# The partitioned rational function step

**Conventions.** The energy $E(\mathbf x)$ is a twice continuously differentiable function of $N\ge 2$ internal coordinates, so overall translations and rotations do not appear. Each coordinate is divided by a fixed scale and the energy by a fixed unit $E_0$, which makes the quantities below pure numbers. At the current point the gradient is $\mathbf g$ and the Hessian is $\mathsf H$, with orthonormal eigenvectors $\mathbf v_i$ (the modes) and eigenvalues $b_1\le\dots\le b_N$ (the curvatures). A step leads from $\mathbf x$ to $\mathbf x+\mathbf h$. The components along the modes are $g_i=\mathbf v_i\cdot\mathbf g$ and $h_i=\mathbf v_i\cdot\mathbf h$.

A step is called uphill along mode $i$ if $g_ih_i>0$ and downhill if $g_ih_i<0$. An index-1 saddle is a stationary point with one negative curvature and all others positive. Vector norms are Euclidean, and matrix norms are the ones they induce.

## Problem 1. Why two shifts?

The Newton step $h_i^{\mathrm N}=-g_i/b_i$ is the case $\lambda=0$ of the shifted step

$$h_i=\frac{g_i}{\lambda-b_i}.\tag{1}$$

Let all $g_i$ be nonzero. Which shifts give a step that is uphill along a chosen mode $k$ and downhill along the rest?

**Solution.** The product $g_ih_i=g_i^2/(\lambda-b_i)$ has the sign of $\lambda-b_i$. With $\lambda=0$ the step is downhill along every mode of positive curvature, so where all curvatures are positive the Newton step climbs along none of them.

A common shift does what is asked if and only if $b_k<\lambda<b_i$ for all $i\ne k$. This interval is empty unless $k=1$ and $b_1<b_2$. The restriction disappears if mode $k$ has its own shift $\lambda_p>b_k$ and the other modes share a second shift $\lambda_n$ that lies below all their curvatures. The next three problems construct these two numbers.

## Problem 2. Where a shift comes from

Replace the second-order Taylor polynomial of the energy change by the rational function

$$\varepsilon(\mathbf h)=\frac{\mathbf g\cdot\mathbf h+\tfrac12\,\mathbf h\cdot\mathsf H\mathbf h}{1+\mathbf h\cdot\mathbf h}.\tag{2}$$

Show that its stationary points are shifted steps, and identify its maximum and minimum.

**Solution.** The denominator first changes the numerator at third order in $\mathbf h$, so $\varepsilon$ has the same gradient and Hessian at $\mathbf h=0$ as the energy. Multiply (2) by the denominator, differentiate, and set $\nabla\varepsilon=0$. With the abbreviation $\lambda=2\varepsilon$ this gives

$$\mathbf g+\mathsf H\mathbf h=\lambda\mathbf h,$$

which is (1) in the basis of the modes. The shift is therefore twice the stationary value of the rational function.

*The missing equation.* The scalar product of this condition with $\mathbf h$ is $\mathbf g\cdot\mathbf h+\mathbf h\cdot\mathsf H\mathbf h=\lambda\,\mathbf h\cdot\mathbf h$. The definition (2) reads $2\,\mathbf g\cdot\mathbf h+\mathbf h\cdot\mathsf H\mathbf h=\lambda(1+\mathbf h\cdot\mathbf h)$. Subtracting the first from the second leaves

$$\mathbf g\cdot\mathbf h=\lambda.\tag{3}$$

The two conditions together form an eigenvalue problem for the augmented Hessian $\mathsf A$:

$$\mathsf A\begin{pmatrix}\mathbf h\\1\end{pmatrix}=\lambda\begin{pmatrix}\mathbf h\\1\end{pmatrix},\qquad \mathsf A=\begin{pmatrix}\mathsf H&\mathbf g\\\mathbf g^{\mathsf T}&0\end{pmatrix}.$$

*Which eigenvalue.* The quantity $2\varepsilon$ is the Rayleigh quotient of the real symmetric matrix $\mathsf A$ for the vector $(\mathbf h,1)$. By the Rayleigh–Ritz principle the highest eigenvalue gives the maximum of $\varepsilon$ and the lowest gives the minimum. This requires that the eigenvector in question have a nonzero last component, so that it can be scaled to the form $(\mathbf h,1)$.

*The partition.* In the basis of the modes the numerator of (2) is $\sum_i(g_ih_i+\tfrac12b_ih_i^2)$, without cross terms. Split it into the term $i=k$ and the rest, and give each part its own denominator, $1+h_k^2$ and $1+\sum_{i\ne k}h_i^2$. The partitioned step is defined by maximising the first quotient and minimising the second. Equations (1) and (3) then hold within each block, with that block's shift.

## Problem 3. The mode that climbs

Maximise the quotient of mode $k$ for $g_k\ne0$, and examine the case $g_k=0$ separately.

**Solution.** The augmented Hessian of this block and its characteristic equation are

$$\begin{pmatrix}b_k&g_k\\g_k&0\end{pmatrix},\qquad \lambda^2-b_k\lambda-g_k^2=0.$$

The maximum belongs to the larger root,

$$\lambda_p=\frac{b_k}{2}+\frac12\sqrt{b_k^2+4g_k^2}.\tag{4}$$

The square root exceeds $|b_k|$, so $\lambda_p>\max(0,b_k)$, which meets the requirement of Problem 1. Equation (1) gives $h_k=g_k/(\lambda_p-b_k)$ and equation (3) gives $h_k=\lambda_p/g_k$. These are two forms of the same step:

$$h_k=\frac{2g_k}{\sqrt{b_k^2+4g_k^2}-b_k}=\frac{\sqrt{b_k^2+4g_k^2}+b_k}{2g_k}.\tag{5}$$

The first form avoids a subtraction of positive numbers when $b_k<0$, and the second does so when $b_k>0$. Since $g_kh_k=\lambda_p>0$, the step is uphill for either sign of the curvature. Reversing $\mathbf v_k$ reverses both $g_k$ and $h_k$, so the displacement $h_k\mathbf v_k$ does not depend on the sign chosen for the eigenvector.

*Zero gradient.* For $g_k=0$ the quotient is $\tfrac12b_kh_k^2/(1+h_k^2)$. If $b_k<0$, its maximum lies at $h_k=0$ with $\lambda_p=0$, in agreement with the first form of (5). If $b_k>0$, it rises towards $b_k/2$ as $|h_k|\to\infty$ and has no maximum at a finite step. A search that is to leave a minimum must therefore begin at a point displaced from it, with $g_k\ne0$.

## Problem 4. The modes that descend

Let $b_{\min}$ be the lowest curvature among the modes $i\ne k$, and let $\gamma^2=\sum_{i\ne k}g_i^2$ with $\gamma>0$. Assume that $b_{\min}>0$, or else that the gradient has a component along a mode of curvature $b_{\min}$. Find the minimising shift and an interval that contains it. Evaluate it for two modes with curvatures 2 and 5 and gradient components 0.6 and −1.

**Solution.** Inserting (1) into (3) gives the secular equation

$$\sum_{i\ne k}\frac{g_i^2}{\lambda-b_i}=\lambda.\tag{6}$$

Write it as $F(\lambda)=0$ with $F=\lambda+\sum_{i\ne k}g_i^2/(b_i-\lambda)$. Below $b_{\min}$ the function is continuous, its slope $1+\sum_{i\ne k}g_i^2/(b_i-\lambda)^2$ is positive, and it tends to $-\infty$ as $\lambda\to-\infty$. Under the first assumption $F(0)>0$. Under the second, $F\to+\infty$ as $\lambda$ approaches $b_{\min}$ from below. In either case there is a single root $\lambda_n$ below $b_{\min}$, and it is the lowest root of (6).

*Why this root is the minimum.* The characteristic polynomial of the block's augmented Hessian is $F(\lambda)\prod_{i\ne k}(\lambda-b_i)$. The product has no zero below $b_{\min}$, so $\lambda_n$ is the lowest eigenvalue. All denominators in (6) are negative at this root, and hence $\lambda_n<0$. By (1), the step is downhill along every mode of the block that has $g_i\ne0$.

*The bracket.* Put $m=\min(0,b_{\min})$. At $\lambda=m-\gamma$ each difference $b_i-\lambda$ is at least $\gamma$, so $F\le\lambda+\gamma=m\le0$. Therefore

$$m-\gamma\le\lambda_n<m,$$

and bisection on this interval converges to the root. If instead $\gamma=0$ and $b_{\min}>0$, the minimum lies at zero step and $\lambda_n=0$.

For the given numbers the lower end of the bracket is −1.17 and the root is $\lambda_n=$ −0.341. The two step components are −0.256 and 0.187, each opposite in sign to its gradient component.

*The assembled step.* With $\lambda_p$ from (4) and $\lambda_n$ the lowest root of (6), the partitioned rational function step is

$$\mathbf h=\frac{g_k}{\lambda_p-b_k}\,\mathbf v_k+\sum_{i\ne k}\frac{g_i}{\lambda_n-b_i}\,\mathbf v_i.\tag{7}$$

## Problem 5. Does the denominator limit the step?

Determine when the step of each block is shorter than 1, and state what this length means in physical units.

**Solution.** Substitute $g_i=(\lambda-b_i)h_i$ into (3). With sums over one block, the result is

$$\lambda\Big(\sum_i h_i^2-1\Big)=\sum_i b_ih_i^2.\tag{8}$$

For the climbing mode with $g_k\ne0$ the shift is positive, so $h_k^2-1$ has the sign of $b_k$. Thus $|h_k|<1$ for $b_k<0$, $|h_k|=1$ for $b_k=0$, and $|h_k|>1$ for $b_k>0$. For the descending block the shift is negative, so its step is shorter than 1 if all its curvatures are positive. Where $b_k$ is negative and all other curvatures are positive, the whole step obeys $|\mathbf h|<\sqrt2$.

*Positive curvature along the climbing mode.* For $b_k>0$ the square root in (4) lies between $b_k$ and $b_k+2|g_k|$. Then $b_k<\lambda_p<b_k+|g_k|$, and $|h_k|=\lambda_p/|g_k|$ gives

$$\frac{b_k}{|g_k|}<|h_k|<\frac{b_k}{|g_k|}+1.\tag{9}$$

The step grows as $b_k/|g_k|$ when the gradient component tends to zero at fixed curvature. A bound has to be imposed separately, for instance by multiplying $\mathbf h$ by $\min(1,\Delta/|\mathbf h|)$ with a chosen radius $\Delta$. This factor is positive, so it preserves the sign of every product $g_ih_i$.

Equation (5) makes $|h_k|$ a function of $|g_k|/|b_k|$ alone for each sign of the curvature, and the figure shows both branches with the length of the Newton step and the bounds (9). For $b_k<0$ the step stays below 1 and merges with the Newton step as the gradient becomes small, whereas for $b_k>0$ it stays above 1 and grows without limit between the two bounds. When the gradient dominates the curvature, both branches approach 1.

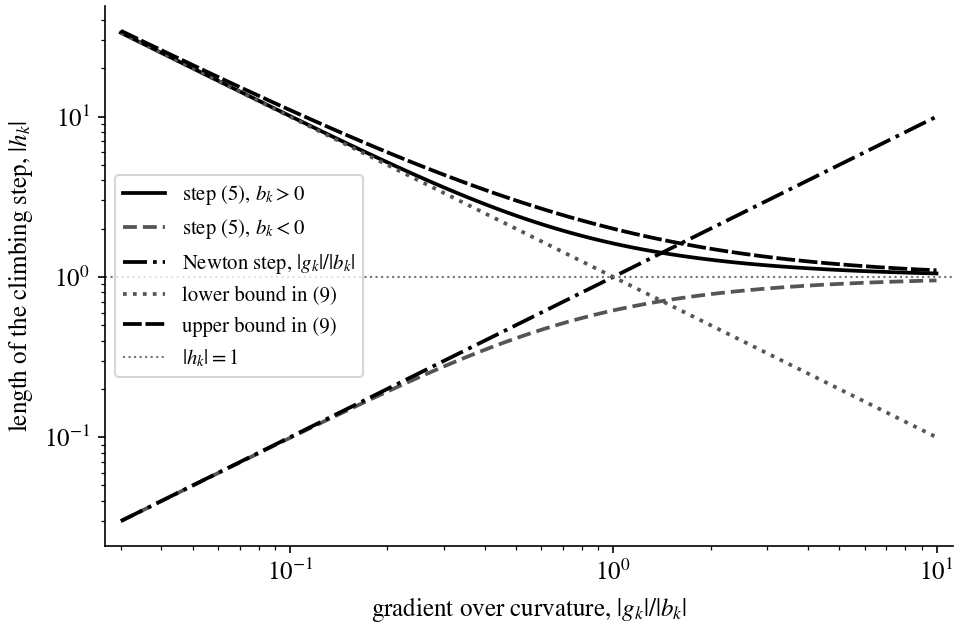

*The meaning of 1.* Let the climbing mode be a single coordinate with scale $\ell$, physical slope $G$ and physical curvature $C$. Then $g_k=G\ell/E_0$ and $b_k=C\ell^2/E_0$, and the physical displacement is

$$\ell h_k=\frac{2G}{\sqrt{C^2+4G^2/\ell^2}-C}.$$

The energy unit cancels and the coordinate scale remains. The statement $|h_k|<1$ means a displacement shorter than $\ell$, so the scales are part of the definition of the method. For $C<0$ the limit $\ell\to\infty$ returns the Newton displacement $-G/C$.

## Problem 6. Why the shifts preserve quadratic convergence

Let $\mathbf x^*$ be an index-1 saddle and let $\mathbf e=\mathbf x-\mathbf x^*$. Assume that in a ball around $\mathbf x^*$ the Hessian is Lipschitz continuous with constant $L$, that $b_1\le-\beta$ and $b_i\ge\beta$ for $i>1$ with some $\beta>0$, and that all $|b_i|\le M$. Take $k=1$ and use the gradient and Hessian of $E$ at each iterate. Bound the error $\mathbf e'=\mathbf e+\mathbf h$ after one step.

**Solution.** *The shifts.* In each block the shift is zero or has the sign opposite to the curvatures, so $|\lambda-b_i|=|\lambda|+|b_i|\ge\beta$. Equations (1) and (3) give

$$\lambda_p=\frac{g_1^2}{|b_1|+\lambda_p},\qquad |\lambda_n|=\sum_{i>1}\frac{g_i^2}{b_i+|\lambda_n|}.$$

Both shifts are thus at most $|\mathbf g|^2/\beta$ in magnitude. Using this bound in the denominators yields

$$\lambda_p=\frac{g_1^2}{|b_1|}+O(|\mathbf g|^4),\qquad \lambda_n=-\sum_{i>1}\frac{g_i^2}{b_i}+O(|\mathbf g|^4).\tag{10}$$

*The distance from the Newton step.* For each mode, with the shift of its block,

$$h_i-h_i^{\mathrm N}=\frac{g_i}{\lambda-b_i}+\frac{g_i}{b_i}=\frac{\lambda g_i}{b_i(\lambda-b_i)}.$$

The denominator is at least $\beta^2$ in magnitude, so $|\mathbf h-\mathbf h^{\mathrm N}|\le|\mathbf g|^3/\beta^3$. Shifts of second order change the step at third order.

*The error of the Newton step.* The gradient vanishes at the saddle, so $\mathbf g=\int_0^1\mathsf H(\mathbf x^*+s\mathbf e)\,\mathbf e\,ds$ and $|\mathbf g|\le M|\mathbf e|$. It follows that

$$\mathbf e+\mathbf h^{\mathrm N}=\mathsf H^{-1}(\mathsf H\mathbf e-\mathbf g)=\mathsf H^{-1}\int_0^1\big[\mathsf H(\mathbf x)-\mathsf H(\mathbf x^*+s\mathbf e)\big]\mathbf e\,ds.$$

The bracket has norm at most $L(1-s)|\mathbf e|$, and $\|\mathsf H^{-1}\|\le1/\beta$. Integrating and adding the distance from the Newton step gives

$$|\mathbf e'|\le\frac{L}{2\beta}\,|\mathbf e|^2+\frac{M^3}{\beta^3}\,|\mathbf e|^3.\tag{11}$$

If the starting point lies in the ball and is close enough that the right side is smaller than $|\mathbf e|$, every later iterate stays in the ball and the error tends to zero. By (11) the convergence is quadratic. Because $|\mathbf h|\le|\mathbf g|/\beta$ also tends to zero, a cap of fixed radius $\Delta$ ceases to act near the saddle and leaves this order unchanged.

*The leading term.* If $E$ has four continuous derivatives, write $\mathbf g=\mathsf H^*\mathbf e+\mathbf g^{(2)}+O(|\mathbf e|^3)$, where $\mathsf H^*$ is the Hessian at the saddle and $\mathbf g^{(2)}$ is quadratic in $\mathbf e$. Euler's theorem on homogeneous functions gives $\mathsf H\mathbf e=\mathsf H^*\mathbf e+2\mathbf g^{(2)}+O(|\mathbf e|^3)$. Hence

$$\mathbf e'=(\mathsf H^*)^{-1}\mathbf g^{(2)}+O(|\mathbf e|^3).\tag{12}$$

## Problem 7. A model of acceptor switching in the water dimer

Model a dimer of the process gas water vapour with two coordinates. The angle $\varphi$, in radians, turns the hydrogen-bond acceptor about the axis that bisects its two equivalent hydrogen atoms. Acceptor switching is the half turn that interchanges them. The length $u$ is the oxygen–oxygen distance, measured from its value at the top of the switching path. Assume the surface

$$E=V\cos^2\varphi+\tfrac12K\,(u+d\sin^2\varphi)^2,$$

with the assumed parameters $V=$ 20 meV, $K=$ 0.8 eV/Å² and $d=$ 0.1 Å. All results below belong to this model. Choose $E_0=V$, a scale of one radian for the angle, and $y=u/\ell$ with $\ell=$ 0.5 Å.

Find the stationary points and the modes. Then take one step with $k=1$ from the point on the valley floor $u=-d\sin^2\varphi$ at $\varphi=$ −1.5, with a cap of $\Delta=$ 0.3.

**Solution.** Define $\kappa=K\ell^2/V=$ 10, $a=d/\ell=$ 0.200 and $r=y+a\sin^2\varphi$. The scaled energy is $\cos^2\varphi+\tfrac12\kappa r^2$, and its derivatives are

$$g_\varphi=(\kappa ar-1)\sin2\varphi,\qquad g_y=\kappa r,$$

$$H_{\varphi\varphi}=2(\kappa ar-1)\cos2\varphi+\kappa a^2\sin^22\varphi,\qquad H_{\varphi y}=\kappa a\sin2\varphi,\qquad H_{yy}=\kappa.$$

A stationary point needs $r=0$ and $\sin2\varphi=0$. The points $(\varphi,y)=(\pm\pi/2,-a)$ have the Hessian $\mathrm{diag}(2,\kappa)$ and are the two minima related by the interchange. The origin has the Hessian $\mathrm{diag}(-2,\kappa)$ and is an index-1 saddle, at an energy $V$ above them.

*The modes.* At every point used below $H_{\varphi\varphi}<H_{yy}$. The modes are then $\mathbf v_1=(\cos t,\sin t)$ and $\mathbf v_2=(-\sin t,\cos t)$, where

$$t=\tfrac12\arctan\frac{2H_{\varphi y}}{H_{\varphi\varphi}-H_{yy}},\qquad b_1=H_{\varphi\varphi}+H_{\varphi y}\tan t,\qquad b_2=H_{yy}-H_{\varphi y}\tan t.$$

The descending block contains one mode, so (6) is a quadratic equation. Its lower root gives

$$h_2=-\frac{2g_2}{\sqrt{b_2^2+4g_2^2}+b_2},\qquad \lambda_n=g_2h_2.\tag{13}$$

On the valley floor $\det\mathsf H=-2\kappa\cos2\varphi$, while $b_2\ge H_{yy}>0$. The curvature $b_1$ is therefore negative there for $|\varphi|<\pi/4$ and positive for $\pi/4<|\varphi|\le\pi/2$.

*The step from the well.* At the given point $b_1=$ 1.98 and $g_1=$ 0.141. The Newton component is −0.0713, which points back towards the minimum. Equation (5) gives $h_1=$ 14.10, which points towards the saddle and lies just above the lower bound $b_1/|g_1|=$ 14.03 of (9).

This step would change the angle by more than the period $\pi$ of the surface. The capped step leads to $\varphi=$ −1.20 and $y=$ −0.188, and it raises the energy from 0.100 meV to 2.65 meV.

## Problem 8. Converging on the switching saddle

In the same model, start at $\varphi=$ −0.5 with the oxygen–oxygen distance of the minima, $y=-a$. Apply (7) four times with $k=1$ and no cap. Compare the last step with (10) and (12).

**Solution.** At the start the curvatures are $b_1=$ −1.38 and $b_2=$ 10.2, and the gradient components along the modes are $g_1=$ 0.863 and $g_2=$ −1.68. Equations (5) and (13) give $h_1=$ 0.481 and $h_2=$ 0.160. Both are smaller than 1 in magnitude, as (8) requires for these signs of the curvatures.

The saddle is the origin, so the error of iterate $j$ is $\mathbf e_j=(\varphi_j,y_j)$. Repeating the step with the modes of each new point gives the following values.

| $j$ | $\varphi_j$ | $y_j$ | $\lambda_p$ | $\lambda_n$ | $\lVert\mathbf e_j\rVert$ | $\lVert\mathbf e_{j+1}\rVert/\lVert\mathbf e_j\rVert^2$ |
|---|---|---|---|---|---|---|
| 0 | −0.5 | −0.200 | 0.415 | −0.270 | 0.539 | 0.191 |
| 1 | −0.0475 | 0.0288 | 0.00469 | −0.00848 | 0.0555 | 0.981 |
| 2 | 0.00298 | 5.31 × 10⁻⁴ | 1.78 × 10⁻⁵ | −2.83 × 10⁻⁶ | 0.00303 | 0.399 |
| 3 | −3.19 × 10⁻⁶ | 1.78 × 10⁻⁶ | 2.03 × 10⁻¹¹ | −3.17 × 10⁻¹¹ | 3.65 × 10⁻⁶ | 0.865 |
| 4 | 1.13 × 10⁻¹¹ | 2.03 × 10⁻¹² | – | – | 1.15 × 10⁻¹¹ | – |

The ratio in the last column stays below 2 while the error falls by more than ten orders of magnitude.

*The shifts near the saddle.* Through third order the scaled energy is $1-\varphi^2+\tfrac12\kappa y^2+\kappa a\,y\varphi^2$. To leading order $g_1=-2\varphi$ and $g_2=\kappa y$, so (10) becomes $\lambda_p\simeq2\varphi^2$ and $\lambda_n\simeq-\kappa y^2$. At $j=3$ these expressions give 2.03 × 10⁻¹¹ and −3.17 × 10⁻¹¹, in agreement with the table.

*The error near the saddle.* The cubic term of the energy gives $\mathbf g^{(2)}=(2\kappa a\,y\varphi,\ \kappa a\,\varphi^2)$. With $\mathsf H^*=\mathrm{diag}(-2,\kappa)$, equation (12) becomes

$$\varphi_{j+1}\simeq-\kappa a\,y_j\varphi_j,\qquad y_{j+1}\simeq a\,\varphi_j^2.$$

The coefficient of $|\mathbf e_j|^2$ thus depends on the direction of $\mathbf e_j$, so quadratic convergence does not require a constant ratio in the last column. From the row $j=3$ these formulas predict $\varphi_4=$ 1.13 × 10⁻¹¹ and $y_4=$ 2.03 × 10⁻¹². Both agree with the iterated values to better than one part in a thousand, so the last step towards the model's acceptor-switching saddle follows the quadratic law (12).